Early failure law with progressive breakdown

Model and convention

A transistor fails at time T = T₁ + T₂. Here T₁ is the time to first breakdown, and T₂ is the subsequent growth time until the gate current reaches a fixed failure criterion. T₁ and T₂ are taken as independent Weibull variables with scales t₁, t₂ and slopes β₁, β₂:

P(Tᵢ ≤ t) = 1 − exp[−(t/tᵢ)^βᵢ].

Write G(t) for the probability of first breakdown by time t and F(t) for the probability of failure by time t. All logarithms are natural.

The early law

Failure by t requires first breakdown at some u < t and growth within the remaining t − u:

F(t) = ∫₀ᵗ (β₁/t₁)(u/t₁)^(β₁−1) exp[−(u/t₁)^β₁] {1 − exp[−((t−u)/t₂)^β₂]} du.

For t ≪ t₁ and t ≪ t₂, the first exponential tends to 1 and the brace to ((t−u)/t₂)^β₂. With u = tx, the remaining integral is

C = β₁ ∫₀¹ x^(β₁−1) (1−x)^β₂ dx = Γ(1+β₁)Γ(1+β₂)/Γ(1+β₁+β₂),

so that

F₀(t) = C (t/t₁)^β₁ (t/t₂)^β₂.

Both conditions on t are needed. If t₂ ≪ t₁, the binding one is t ≪ t₂.

The error of this law can be bounded. For y ≥ 0, y − y²/2 ≤ 1 − e^(−y) ≤ y. Applied under the integral, this gives

exp[−(t/t₁)^β₁] [1 − ½(t/t₂)^β₂] ≤ F/F₀ ≤ 1.

Problem

The following values are made for this exercise.

First breakdown:
G(t_c) = 0.173 at t_c = 5 × 10⁵ s
G(t_d) = 0.899 at t_d = 4 × 10⁶ s
Standard error of each G: 0.004

Failure:
F(t_a) = 4.4 × 10⁻⁸ at t_a = 500 s
F(t_b) = 2.1 × 10⁻⁶ at t_b = 2000 s
Relative standard error of each F: 0.03

The four errors are independent and include rounding. Infer β₁, t₁, β₂ and t₂, with their standard errors.

Solution

The early law depends on t through one power, t^(β₁+β₂), and one prefactor. Two early values of F therefore fix two combinations of the four parameters, and the first-breakdown data must supply the other two.

Let w = ln[−ln(1−G)] = β₁ ln(t/t₁) and L = ln(t_d/t_c). Then

β₁ = (w_d − w_c)/L = 1.198,
t₁ = t_c exp(−w_c/β₁) = 2.00 × 10⁶ s.

Let φ = ln F and ℓ = ln(t_b/t_a). The early law gives

s = β₁ + β₂ = (φ_b − φ_a)/ℓ = 2.788,
β₂ = s − β₁ = 1.591.

With C = 0.337, solving F₀(t_b) = F(t_b) for the growth scale gives

t₂ = t_b [C (t_b/t₁)^β₁ / F(t_b)]^(1/β₂) = 2.06 × 10⁴ s.

The ratio t₁/t₂ = 96.9 confirms that first breakdown is the slower stage.

The full failure probability F bends away below the early law F₀ as t passes t₂, and then approaches the first-breakdown probability G. All three are plotted against time with the inferred values β₁ = 1.198, t₁ = 2.00 × 10⁶ s, β₂ = 1.591 and t₂ = 2.06 × 10⁴ s. The two given failure values lie well before the bend, where F and F₀ nearly coincide.

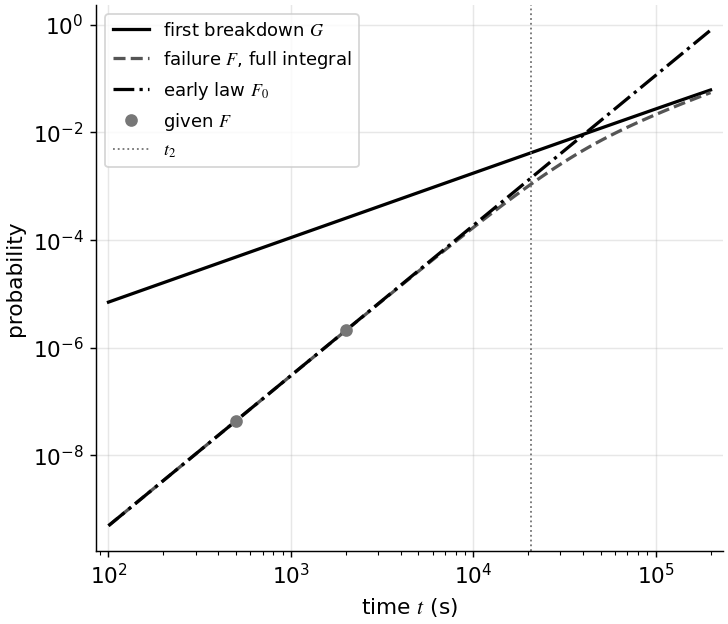

How the data errors carry through

To first order, δw = δG/[(1−G)(−ln(1−G))], which gives standard errors 0.025 for w_c and 0.017 for w_d. For the failure data, δφ = δF/F. The slopes then change by

δβ₁ = (δw_d − δw_c)/L,
δβ₂ = (δφ_b − δφ_a)/ℓ − δβ₁.

With m = ln(t₁/t_c)/L, differentiating ln t₁ = ln t_c − w_c/β₁ gives

δ ln t₁ = −[(1−m) δw_c + m δw_d]/β₁.

For t₂, use β₁ ln(t_b/t₁) = w_c + β₁ ln(t_b/t_c) in the early law:

β₂ ln(t₂/t_b) = ln C + w_c + β₁ ln(t_b/t_c) − φ_b.

Let ψ be the derivative of ln Γ, and define

B = ψ(1+β₂) − ψ(1+s) − ln(t₂/t_b),
D = ψ(1+β₁) − ψ(1+β₂) + ln(t₂/t_c).

Differentiation and insertion of the slope errors give

β₂ δ ln t₂ = (1 − D/L) δw_c + (D/L) δw_d − (1 − B/ℓ) δφ_b − (B/ℓ) δφ_a.

The coefficients of δ ln t₂ itself are 1.65 for w_c, −1.03 for w_d, −1.89 for φ_b and 1.26 for φ_a. Adding the independent contributions in quadrature yields the standard errors:

β₁ = 1.198 ± 0.015
β₂ = 1.591 ± 0.034
ln(t₁/1 s) = 14.509 ± 0.012
ln(t₂/1 s) = 9.935 ± 0.082

The errors of β₁ and β₂ are correlated: their covariance is −var(β₁), because β₁ is subtracted from the independently determined s.

Error from the early law

Let ε be minus the logarithm of the lower bound on F/F₀. At the inferred parameters, ε_a = 0.0014 and ε_b = 0.013. Replacing F by F₀ therefore shifts β₂ by at most ε_b/ℓ = 0.0090. In ln t₂ the contributions from t_a and t_b have opposite signs, so the first-order shift is at most 0.024, the larger of their bounds. Both shifts are smaller than the corresponding standard errors.